\section{Periodic steady-state etch per cycle with both half-cycles incomplete}

\subsection{Premises and conventions}

An etch cycle consists of a modification step followed by a removal step. In the modification step a reactant converts surface sites of the solid into a modified form. In the removal step ions clear modified sites. The etch per cycle, EPC, is the mean thickness of solid removed in one complete cycle. The derivation rests on the following premises.

\begin{enumerate}
\item The surface carries a fixed number $N_s$ of sites per unit area. At any moment each site is either unmodified or modified.
\item The modification step converts a fraction $a$ of the sites that are unmodified when the step begins. It leaves modified sites as they are and removes no material.
\item The removal step clears a fraction $b$ of the sites that are modified when the step begins. It removes no unmodified site.
\item Clearing a modified site exposes one fresh, unmodified site at the same lateral position. This site stays unmodified until the next modification step.
\item The fractions $a$ and $b$ are the same in every cycle, with $0<a\le 1$ and $0<b\le 1$. Purges between the steps change no site.
\item Each cleared site takes away the same volume $v$ of solid.
\end{enumerate}

Clearing all $N_s$ sites per unit area once therefore lowers the mean surface by the thickness
\begin{equation}
h=N_s v .
\label{eq:h}
\end{equation}
The saturated value $\mathrm{EPC}_{\mathrm{sat}}$ is defined as the etch per cycle for $a=b=1$. In that case every site is modified and then cleared in each cycle, so that $\mathrm{EPC}_{\mathrm{sat}}=h$.

\subsection{The two half-cycle maps}

Let $m_n$ be the fraction of sites that are modified at the end of the modification step of cycle $n$, and let $q_n$ be the modified fraction at the end of the removal step of the same cycle. The initial modified fraction is $q_0$, with $0\le q_0\le 1$.

At the start of the modification step of cycle $n$ the modified fraction is $q_{n-1}$ and the unmodified fraction is $1-q_{n-1}$. By the second premise a share $a$ of the latter is added to the former:
\begin{equation}
m_n=q_{n-1}+a\,(1-q_{n-1})=a+(1-a)\,q_{n-1}.
\label{eq:mod}
\end{equation}
The removal step clears the fraction $b\,m_n$ of all sites. The fresh sites below are unmodified, so the modified fraction that remains is
\begin{equation}
q_n=(1-b)\,m_n .
\label{eq:rem}
\end{equation}
With the thickness $h$ of Eq.~(\ref{eq:h}), the material removed in cycle $n$ is
\begin{equation}
\mathrm{EPC}_n=h\,b\,m_n .
\label{eq:epcn}
\end{equation}

\subsection{The cycle map and its fixed point}

Equation~(\ref{eq:mod}) for cycle $n+1$ contains $q_n$. Inserting Eq.~(\ref{eq:rem}) gives a closed recurrence for the modified fraction:
\begin{equation}
m_{n+1}=a+r\,m_n,\qquad r=(1-a)(1-b).
\label{eq:map}
\end{equation}
The factor $r$ is the fraction retained from one cycle to the next in any deviation of the surface composition. Expanding the product gives
\begin{equation}
1-r=a+b-ab .
\label{eq:oneminusr}
\end{equation}
Because $a$ and $b$ are positive and at most one, $0\le r<1$.

A periodic steady state repeats itself after each cycle. Its modified fraction $m^*$ after modification therefore satisfies $m^*=a+r\,m^*$. Since $1-r>0$, this linear equation has the single solution
\begin{equation}
m^*=\frac{a}{1-r}=\frac{a}{a+b-ab}.
\label{eq:mstar}
\end{equation}
The modified fraction left after removal is $q^*=(1-b)\,m^*$. The surface composition thus alternates between $m^*$ and $q^*$ within each cycle, while its value at a given point of the cycle stays constant.

The steady state can be checked by counting sites. The fraction converted in the modification step is $a(1-q^*)$, and Eq.~(\ref{eq:mod}) equates it to $m^*-q^*$. By Eq.~(\ref{eq:rem}) this difference is $b\,m^*$, the fraction cleared in the removal step. Hence
\begin{equation}
a\,(1-q^*)=b\,m^* .
\label{eq:balance}
\end{equation}
Each cycle creates as many modified sites as it clears.

\subsection{Approach to the steady state}

Subtracting the fixed-point equation from Eq.~(\ref{eq:map}) removes the constant term:
\begin{equation}
m_{n+1}-m^*=r\,(m_n-m^*).
\end{equation}
Repeated use of this relation from the first cycle onward gives
\begin{equation}
m_n=m^*+r^{\,n-1}(m_1-m^*),\qquad n\ge 1.
\label{eq:transient}
\end{equation}
For $0\le r<1$ the last term tends to zero as $n$ grows. The surface therefore converges to $m^*$ from every initial value $q_0$.

For an initially unmodified surface, $q_0=0$, Eq.~(\ref{eq:mod}) gives $m_1=a$. Equation~(\ref{eq:mstar}) gives $a=(1-r)\,m^*$, so $m_1-m^*=-r\,m^*$. Equation~(\ref{eq:transient}) then becomes
\begin{equation}
m_n=m^*(1-r^n).
\label{eq:clean}
\end{equation}
The relative deviation of the etch per cycle from its steady value is thus $r^n$ in cycle $n$.

\subsection{The steady etch per cycle}

Let $G$ be the ratio of the steady etch per cycle to the saturated one. Inserting $m^*$ into Eq.~(\ref{eq:epcn}) and dividing by $\mathrm{EPC}_{\mathrm{sat}}=h$ yields
\begin{equation}
G=\frac{\mathrm{EPC}}{\mathrm{EPC}_{\mathrm{sat}}}=b\,m^*=\frac{ab}{a+b-ab}.
\label{eq:main}
\end{equation}
Taking the reciprocal and dividing each term of the numerator by $ab$ gives the equivalent form
\begin{equation}
\frac{\mathrm{EPC}_{\mathrm{sat}}}{\mathrm{EPC}}=\frac{a+b-ab}{ab}=\frac1a+\frac1b-1 .
\label{eq:recip}
\end{equation}
The result is symmetric in $a$ and $b$. If one half-cycle is complete, $G$ equals the fraction reached by the other: $G=b$ for $a=1$, and $G=a$ for $b=1$.

Two bounds follow from Eq.~(\ref{eq:main}). The denominator is $1-r\le 1$, so $G\ge ab$. It can also be written as $b+a(1-b)\ge b$, which gives $G\le a$, or as $a+b(1-a)\ge a$, which gives $G\le b$. Together,
\begin{equation}
ab\le G\le \min(a,b).
\label{eq:bounds}
\end{equation}
The lower bound $ab$ is the normalized etch in the first cycle on an unmodified surface. The steady value exceeds it by the factor $1/(1-r)$, because modified sites that survive one removal step are available to the next.

For a weak removal step it is useful to divide the numerator and denominator of Eq.~(\ref{eq:main}) by $a$:
\begin{equation}
G=\frac{b}{1+b(1-a)/a},\qquad \lim_{b\to0}\frac{G}{b}=1\quad\text{at fixed }a>0 .
\label{eq:weak}
\end{equation}
In this limit $m^*=G/b$ tends to one. Modified sites accumulate over many cycles until the surface is covered with them, even though a single modification step is incomplete.

The total depth $D_M$ after $M$ cycles on an initially unmodified surface follows by summing Eq.~(\ref{eq:epcn}) with Eq.~(\ref{eq:clean}). The finite geometric sum gives
\begin{equation}
D_M=hG\sum_{n=1}^{M}(1-r^n)
=hG\left[M-\frac{r(1-r^M)}{1-r}\right].
\label{eq:depth}
\end{equation}
The second term in the bracket is the number of steady cycles by which the etch lags behind. It tends to $r/(1-r)$ for large $M$.

\subsection{The same result from the history of one site}

Equation~(\ref{eq:recip}) can also be derived from waiting times. For this purpose $a$ and $b$ are read as probabilities: an unmodified site is converted with probability $a$ in each modification step, and a modified site is cleared with probability $b$ in each removal step. The outcomes of different steps are taken as independent. The expected site fractions then obey Eqs.~(\ref{eq:mod}) and~(\ref{eq:rem}).

Consider a fresh site exposed by a removal step, and number the subsequent cycles from one. Let $I$ be the cycle in which the site is converted. This requires $I-1$ failures followed by one success, so its probability distribution is $P(I=i)=a(1-a)^{i-1}$. With $p=1-a$, the mean is
\begin{equation}
\langle I\rangle=a\sum_{i=1}^{\infty} i\,p^{\,i-1}
=a\,\frac{d}{dp}\,\frac{1}{1-p}
=\frac{a}{(1-p)^2}=\frac1a .
\label{eq:geom}
\end{equation}
The differentiation term by term is justified because the geometric series is a power series and $0\le p<1$ lies inside its interval of convergence.

Let $L$ be the number of removal steps that the modified site needs, including the successful one. The same calculation with $b$ in place of $a$ gives $\langle L\rangle=1/b$. The first of these removal steps belongs to cycle $I$ itself. The site is therefore cleared in cycle
\begin{equation}
K=I+L-1,\qquad
\langle K\rangle=\frac1a+\frac1b-1 .
\label{eq:wait}
\end{equation}
The term $-1$ accounts for the cycle shared by the successful conversion and the first removal attempt.

After clearing, the next site at the same position starts the same random sequence afresh. The successive waiting times are independent, identically distributed and of finite mean. The elementary renewal theorem then gives a long-run rate of $1/\langle K\rangle$ clearings per position and cycle. Multiplication by $h$ reproduces Eq.~(\ref{eq:recip}).

\subsection{Half-cycle fractions from the doses}

The fractions $a$ and $b$ are now connected to a chlorine plasma step and an ion step. Let a uniform flux $\Gamma$ of chlorine radicals reach the surface for a time $t_m$, and let a radical arriving at an unmodified site convert it with constant probability $s$. If $u$ is the unmodified fraction, the number of conversions per unit area and time is $s\Gamma u$. Thus
\begin{equation}
N_s\frac{du}{dt}=-s\Gamma u,\qquad
u(t_m)=u(0)\exp(-x),\qquad x=\frac{s\Gamma t_m}{N_s}.
\end{equation}
The converted share of the initially unmodified sites is
\begin{equation}
a=1-\exp(-x).
\label{eq:a}
\end{equation}
It does not depend on $u(0)$, as the fifth premise requires.

In the removal step singly charged ions arrive with current density $J$ for a time $t_r$. Let $Y$ be the mean number of sites cleared per ion on a fully modified surface. With a modified fraction $m$, an ion clears $Ym$ sites on average. The ion flux is $J/e$, where $e$ is the elementary charge, and hence
\begin{equation}
N_s\frac{dm}{dt}=-\frac{J}{e}\,Ym,\qquad
b=1-\exp(-y),\qquad y=\frac{YJt_r}{eN_s}.
\label{eq:b}
\end{equation}

Inserting both fractions into Eq.~(\ref{eq:recip}) and using
\begin{equation}
\frac{1}{1-\exp(-x)}=\frac12\left[1+\coth\frac{x}{2}\right]
\end{equation}
for each dose, the constants cancel:
\begin{equation}
\frac1G=\frac12\left[\coth\frac{x}{2}+\coth\frac{y}{2}\right].
\label{eq:coth}
\end{equation}

The response to a small change of one dose follows by differentiation. At fixed $y$, Eq.~(\ref{eq:coth}) gives $\partial(1/G)/\partial x=-1/[4\sinh^2(x/2)]$. Since $\partial G/\partial x=-G^2\,\partial(1/G)/\partial x$, the relative response is
\begin{equation}
\frac{\partial\ln G}{\partial\ln x}=G\,f(x),\qquad
f(x)=\frac{x}{4\sinh^2(x/2)},
\label{eq:elastic}
\end{equation}
and likewise $\partial\ln G/\partial\ln y=G\,f(y)$. The derivative of $f$ is
\begin{equation}
f'(x)=\frac{1-x\coth(x/2)}{4\sinh^2(x/2)} .
\end{equation}
For $x>0$ the inequality $\tanh(x/2)<x/2$ implies $x\coth(x/2)>2$, so $f'(x)<0$. The smaller of the two reduced doses $x$ and $y$ therefore has the larger relative effect on the etch per cycle.

\subsection{Numerical illustration: short chlorine plasma and low ion current}

The illustration treats a model gallium nitride surface that obeys the premises above. Its assumed site density is $N_s=10\,\mathrm{nm^{-2}}$, and its assumed saturated etch per cycle is $h=0.25\,\mathrm{nm}$. The chlorine step lasts $t_m=1\,\mathrm{s}$ at a radical flux $\Gamma=100\,\mathrm{nm^{-2}\,s^{-1}}$, with an assumed conversion probability $s=0.1$. The removal step uses singly charged argon ions at $J=0.02\,\mathrm{mA\,cm^{-2}}$ for $t_r=10\,\mathrm{s}$, with an assumed yield $Y=0.5$ sites per ion. The results below belong to this model.

The ion flux is $J/e=1.25\,\mathrm{nm^{-2}\,s^{-1}}$. The reduced doses and the half-cycle fractions follow from Eqs.~(\ref{eq:a}) and~(\ref{eq:b}):
\begin{equation}
x=1,\qquad y=0.624,\qquad a=0.632,\qquad b=0.464.
\end{equation}
Equation~(\ref{eq:mstar}) gives a modified fraction $m^*=0.787$ before removal, of which $q^*=0.422$ remains afterwards. The steady etch per cycle is
\begin{equation}
G=\frac{ab}{a+b-ab}=0.366,\qquad
\mathrm{EPC}=hG=0.0914\,\mathrm{nm}.
\end{equation}
The first cycle on an unmodified surface removes less, namely $hab=0.0734\,\mathrm{nm}$.

The retention factor is $r=0.197$. By Eq.~(\ref{eq:clean}), the relative deviation from the steady etch per cycle first falls below 0.01 in cycle 3. After 50 cycles, Eq.~(\ref{eq:depth}) gives a total depth of 4.55 nm.

Here $y<x$, so the ion dose has the larger relative effect. The logarithmic responses of Eq.~(\ref{eq:elastic}) are 0.337 for the chlorine dose and 0.567 for the ion dose. The same order holds for a doubling of either step time. Doubling $t_m$ alone raises the etch per cycle to 0.108 nm, whereas doubling $t_r$ alone raises it to 0.126 nm.

The doubling of one step time is extended here to any factor between 0 and 6: the steady etch per cycle is plotted with either $t_m$ or $t_r$ scaled from its value above, while the other time stays at $t_r=10\,\mathrm{s}$ or $t_m=1\,\mathrm{s}$ and the radical flux and ion current density are unchanged. The curves cross at the factor 1, beyond which lengthening the ion step gives the larger etch per cycle. Each curve levels off at the limit set by the other, incomplete half-cycle, $hb=0.116\,\mathrm{nm}$ for a long chlorine step and $ha=0.158\,\mathrm{nm}$ for a long ion step.

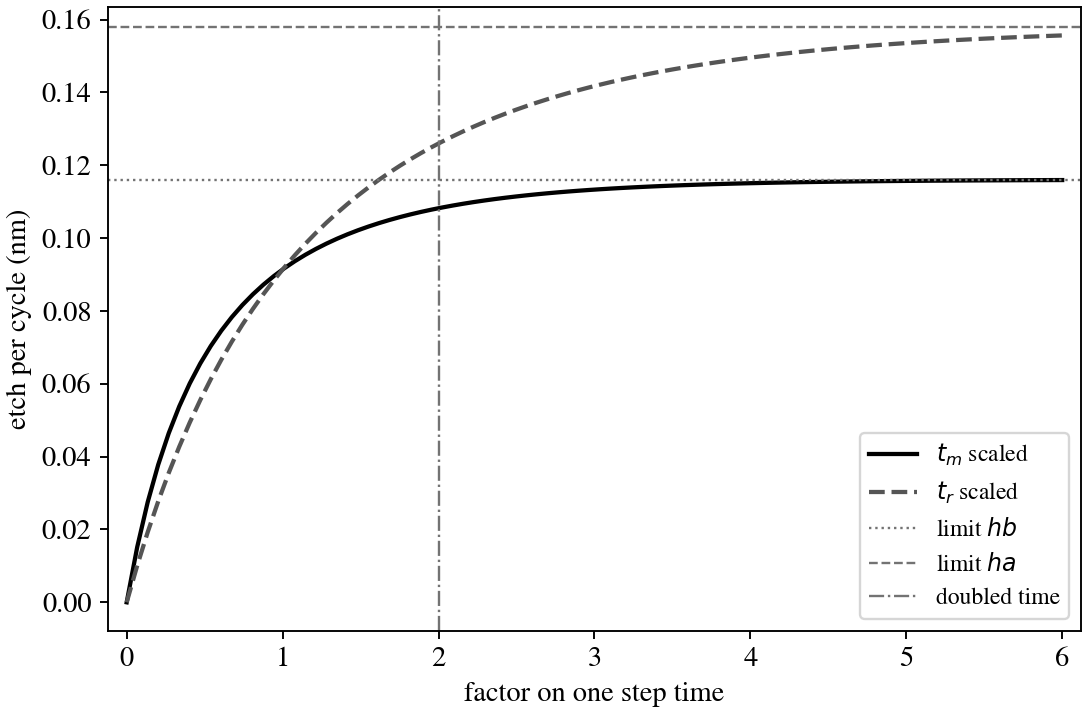

